\section*{Grain growth arrested by its own densification stress}

\textbf{Lecturer:} A film is bonded to a rigid substrate that fixes its in-plane size. Its grains are columns of square cross-section with side $d$, and the vertical walls between them run through the whole thickness $t$. Each wall costs an energy $\gamma$ per unit area. It also occupies an excess width $\delta$, which is the extra volume per unit wall area compared with the same atoms in perfect crystal. Both $\gamma$ and $\delta$ are constants. The film starts free of stress with $d=d_0$, and tension counts as positive.

\textbf{Student:} What may change while the grains grow?

\textbf{Lecturer:} The side $d$ and the elastic strain. The temperature is fixed, no atoms arrive or leave, and the energies of the top surface and of the substrate interface stay the same. The columns stay square and uniform. We work to leading order in $\delta/d$ and in the strain, so energies are counted per unit of starting volume.

\subsection*{Problem 1. The energy held in the walls}

Find the wall area and the wall energy per unit volume.

\textbf{Solution.}

\textbf{Student:} A column has four walls of area $dt$ and a volume $d^2t$. Why isn't the wall area per volume $4/d$?

\textbf{Lecturer:} Each wall belongs to two columns, so $4/d$ counts it twice. Take a patch of $n\times n$ columns, repeated periodically. Assign to each column its right wall and its back wall. Every wall is then counted once, and the patch has wall area $2n^2dt$ in a volume $n^2d^2t$. The area per volume is $2/d$, and the wall energy per volume is
\begin{equation}
u_{\mathrm{b}}=\frac{2\gamma}{d}.
\label{eq:wall}
\end{equation}

\textbf{Student:} So growth from $d_0$ to $d$ releases $2\gamma(1/d_0-1/d)$.

\textbf{Lecturer:} Yes. That difference will appear in every step, so we name it:
\begin{equation}
y=\frac{1}{d_0}-\frac{1}{d},\qquad 0\le y<\frac{1}{d_0}.
\label{eq:y}
\end{equation}
It is zero at the start, rises steadily with $d$, and approaches $1/d_0$ when the last walls vanish.

\subsection*{Problem 2. The strain left by lost walls}

Find the in-plane elastic strain after growth from $d_0$ to $d$.

\textbf{Solution.}

\textbf{Student:} The top of the film is free. Why can't the film just become thinner when the excess volume disappears?

\textbf{Lecturer:} The excess width of a vertical wall lies across the wall, which is an in-plane direction. We take it as a premise that no atoms travel between the top surface and the walls. The thickness then can't supply the missing in-plane width.

Draw a line of length $L$ parallel to one edge of the columns. At the start it crosses $L/d_0$ walls, so the crystal between them has length $L(1-\delta/d_0)$. The crystal part keeps this stress-free length. After growth the line crosses $L/d$ walls, and the length that the film would take if it were released is
\begin{equation}
L_{\mathrm{f}}=L\left(1-\frac{\delta}{d_0}\right)+\frac{L\delta}{d}=L(1-\delta y).
\label{eq:free}
\end{equation}
The substrate holds the film at $L$. The elastic strain is therefore
\begin{equation}
\varepsilon=\frac{L-L_{\mathrm{f}}}{L_{\mathrm{f}}}=\frac{\delta y}{1-\delta y}\simeq\delta y ,
\label{eq:strain}
\end{equation}
to first order in $\delta y$. The second in-plane direction gives the same strain.

\textbf{Student:} The lost volume fraction is the lost wall area times $\delta$, which is $2\delta y$. Shouldn't I divide by three to get a linear strain?

\textbf{Lecturer:} Division by three assumes equal shrinkage along three axes. Here the walls face two directions, both in the plane, so the volume fraction $2\delta y$ splits into two linear parts of $\delta y$ each. Cubic grains would have walls facing three directions and a lost fraction of $3\delta y$, and division by three would again give $\delta y$.

\subsection*{Problem 3. The price of the strain}

The film is linear elastic and isotropic, with Young's modulus $E$ and Poisson's ratio $\nu$. Find the stress and the strain energy per volume.

\textbf{Solution.}

\textbf{Lecturer:} The free top surface sets the vertical stress to zero. Hooke's law for one in-plane direction is
\begin{equation}
\varepsilon_x=\frac{\sigma_x-\nu\sigma_y}{E}.
\label{eq:hooke}
\end{equation}
Equal strains in the two directions mean equal stresses, $\sigma_x=\sigma_y=\sigma$, and so
\begin{equation}
\sigma=M\varepsilon,\qquad M=\frac{E}{1-\nu}.
\label{eq:stress}
\end{equation}
$M$ is the biaxial modulus. The strain is positive after growth, so the stress is tensile.

\textbf{Student:} Then the energy density is $\frac12 M\varepsilon^2$, as for a spring?

\textbf{Lecturer:} That is the share of one direction. The stress does work along both in-plane axes, and the vertical stress is zero and does none:
\begin{equation}
u_{\mathrm{e}}=\int_0^{\varepsilon}2Ms\,\mathrm{d}s=M\varepsilon^2=M\delta^2y^2 .
\label{eq:elastic}
\end{equation}

\subsection*{Problem 4. The grain size at arrest}

Grains grow as long as growth lowers the total energy. Find the side $d_*$ and the stress $\sigma_*$ at which they stop.

\textbf{Solution.}

\textbf{Lecturer:} Add the wall energy (\ref{eq:wall}) and the strain energy (\ref{eq:elastic}), with $1/d=1/d_0-y$:
\begin{equation}
u(y)=\frac{2\gamma}{d_0}-2\gamma y+M\delta^2y^2 .
\label{eq:total}
\end{equation}
Its slope is
\begin{equation}
\frac{\mathrm{d}u}{\mathrm{d}y}=-2\gamma+2M\delta^2y .
\label{eq:slope}
\end{equation}

\textbf{Student:} You differentiate with respect to $y$, but the film changes $d$. Is the minimum the same?

\textbf{Lecturer:} It is, because $y$ rises steadily with $d$. A lower energy at one $y$ is a lower energy at the matching $d$. The slope vanishes at
\begin{equation}
y_*=\frac{\gamma}{M\delta^2},
\label{eq:ystar}
\end{equation}
and the second derivative $2M\delta^2$ is positive, so this is a minimum. Provided that $y_*<1/d_0$, it belongs to a finite grain side:
\begin{equation}
\frac{1}{d_*}=\frac{1}{d_0}-\frac{\gamma}{M\delta^2}.
\label{eq:arrest}
\end{equation}
The stress there follows from $\sigma=M\delta y$:
\begin{equation}
\sigma_*=M\delta y_*=\frac{\gamma}{\delta}.
\label{eq:sstar}
\end{equation}

\subsection*{Problem 5. Why the modulus drops out}

Derive the arrest stress from the removal of one small piece of wall. Then find how the released wall energy is divided at arrest.

\textbf{Solution.}

\textbf{Student:} I don't trust (\ref{eq:sstar}). A stiffer film should be under more stress, yet $M$ is missing.

\textbf{Lecturer:} Follow a small step $\mathrm{d}y$. The wall area per volume falls by $\mathrm{d}A=2\,\mathrm{d}y$, which releases $\gamma\,\mathrm{d}A$. The strain energy rises by
\begin{equation}
\mathrm{d}u_{\mathrm{e}}=2M\delta^2y\,\mathrm{d}y=\sigma\delta\,\mathrm{d}A .
\label{eq:local}
\end{equation}
Removing unit area of wall therefore earns $\gamma$ and costs $\sigma\delta$. Growth stops when the two are equal, at $\sigma=\gamma/\delta$. The modulus sets how much growth is needed to reach that stress. By (\ref{eq:ystar}), a stiffer film gets there at a smaller $y$, with finer grains.

\textbf{Student:} Why doesn't growth continue until all the released wall energy has been stored as strain energy?

\textbf{Lecturer:} Equality of the totals requires $2\gamma y=M\delta^2y^2$, which gives $y=2y_*$. Between $y_*$ and $2y_*$ every further step costs more than it earns, so the film doesn't enter that range. At arrest the released and the stored energies are
\begin{equation}
2\gamma y_*=\frac{2\gamma^2}{M\delta^2},\qquad
M\delta^2y_*^2=\frac{\gamma^2}{M\delta^2}.
\label{eq:half}
\end{equation}
Half of the released wall energy is stored as strain energy. The other half is the net fall of $u$, and it is dissipated.

\subsection*{Problem 6. When the arrest fails}

Find the condition on $d_0$ for arrest at a finite grain side, and the final stress when the condition isn't met. For fixed $\gamma$, $M$ and $d_0$, find the excess width that gives the largest final stress.

\textbf{Solution.}

\textbf{Lecturer:} The condition $y_*<1/d_0$ reads
\begin{equation}
d_0<\ell,\qquad \ell=\frac{M\delta^2}{\gamma},
\label{eq:threshold}
\end{equation}
and (\ref{eq:arrest}) becomes
\begin{equation}
d_*=\frac{d_0}{1-d_0/\ell}.
\label{eq:dstar}
\end{equation}
As $d_0$ approaches $\ell$ from below, $d_*$ grows without bound.

\textbf{Student:} That looks backwards. Fine grains have the most wall energy to release. Why are they the ones that stop?

\textbf{Lecturer:} They also have the most excess width to lose. Removal of all walls would strain the film by $\delta/d_0$ and stress it to $M\delta/d_0$. Arrest needs the stress $\gamma/\delta$. If $d_0<\ell$, the walls hold enough width to produce it. If $d_0\ge\ell$, the slope (\ref{eq:slope}) is negative at every finite $d$, and elasticity alone doesn't stop the growth. In a film of unlimited lateral extent the stress then tends to
\begin{equation}
\sigma_\infty=\frac{M\delta}{d_0}\le\frac{\gamma}{\delta}.
\label{eq:sinf}
\end{equation}

\textbf{Student:} So the final stress is the smaller of $M\delta/d_0$ and $\gamma/\delta$?

\textbf{Lecturer:} Yes, in both cases. As a function of $\delta$ the first expression rises and the second falls. The largest final stress lies where they cross:
\begin{equation}
\delta_{\mathrm{c}}=\sqrt{\frac{\gamma d_0}{M}},\qquad
\sigma_{\max}=\sqrt{\frac{M\gamma}{d_0}}.
\label{eq:peak}
\end{equation}
At $\delta=\delta_{\mathrm{c}}$ the length $\ell$ equals $d_0$. A wider excess gives arrest at finite $d$, and a narrower one doesn't.

\subsection*{Problem 7. An iridium film with 4 nm grains}

A model of an iridium film starts with $d_0=$ 4~nm. Its parameters are assumed: $M=$ 700~GPa, $\gamma=$ 1~J/m$^2$ and $\delta=$ 0.1~nm. Decide whether growth is arrested, and find the final grain side, strain and stress. Repeat the decision for an assumed excess width of 0.07~nm.

\textbf{Solution.}

\textbf{Student:} With assumed parameters, what does the answer say about iridium?

\textbf{Lecturer:} It is the answer of the model, and it carries over to a film whose parameters have these values and which meets our premises. Start with the threshold (\ref{eq:threshold}). It gives $\ell=$ 7~nm, which exceeds $d_0$, so the growth is arrested. From (\ref{eq:arrest}) the grains stop at
\begin{equation}
d_*=\left(\frac{1}{d_0}-\frac{\gamma}{M\delta^2}\right)^{-1},
\label{eq:application}
\end{equation}
which is 9.33~nm, or 2.33 times the initial side. The tensile stress $\gamma/\delta$ is 10~GPa, and the elastic strain $\sigma_*/M$ is 1.43\,\%.

\textbf{Student:} Can you show that this is the lowest energy without differentiating again?

\textbf{Lecturer:} Compare it with a smaller and a larger grain side. The net energy released since the start is $2\gamma y-M\delta^2y^2$, and the stress is $M\delta y$.

\begin{center}
\begin{tabular}{ccc}
\hline
$d$ (nm) & Stress (GPa) & Net energy released (J/cm$^3$)\\
\hline
6 & 5.83 & 118\\
9.33 & 10 & 143\\
20 & 14 & 120\\
\hline
\end{tabular}
\end{center}

The middle row releases the most. Growth from there to 20~nm would raise the energy of the film again.

\textbf{Student:} For the second width, $\delta$ is smaller. Less width is lost with each wall, so shouldn't the final stress be lower?

\textbf{Lecturer:} Test the threshold first. With $\delta=$ 0.07~nm, $\ell$ is 3.43~nm. This is below $d_0$, so elasticity doesn't arrest the growth. By (\ref{eq:sinf}) the stress tends to 12.2~GPa, which is higher than in the arrested film. Each lost wall adds less strain, but the growth continues until all walls are gone.

\textbf{Student:} Where does the behaviour change?

\textbf{Lecturer:} At the width $\delta_{\mathrm{c}}$ of (\ref{eq:peak}), which is 0.0756~nm for this $\gamma$, $M$ and $d_0$. The two widths lie on opposite sides of it. The largest final stress that any excess width can give in this model is $\sigma_{\max}=$ 13.2~GPa.

How does the final stress depend on the excess width? The plot shows the stress after the loss of all walls, $M\delta/d_0$, and the arrest stress, $\gamma/\delta$, for fixed $d_0=$ 4~nm, $M=$ 700~GPa and $\gamma=$ 1~J/m$^2$; the final stress is the lower of the two curves at each width. It rises with $\delta$ up to the crossing at $\delta_{\mathrm{c}}$ and falls beyond it.

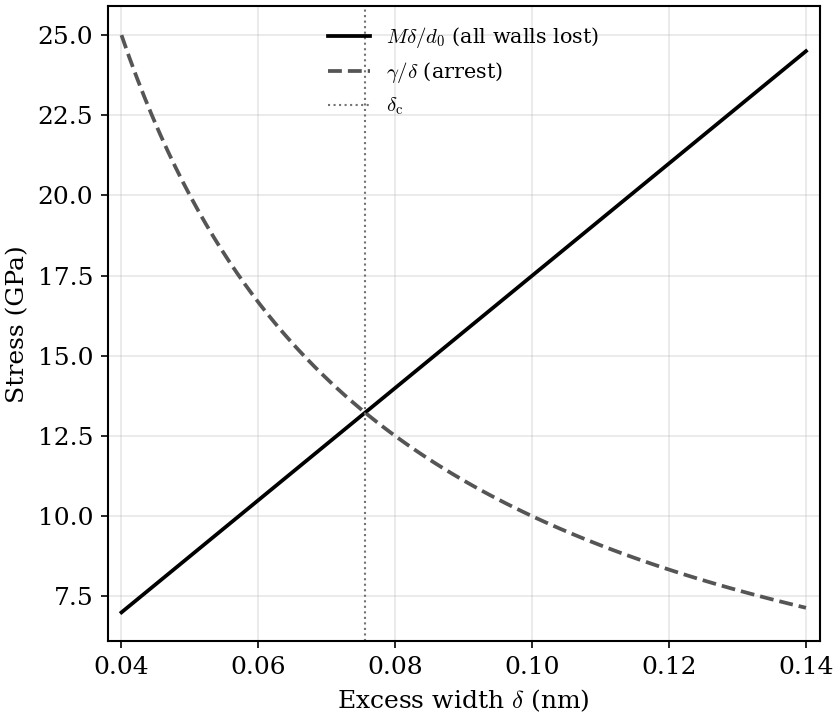

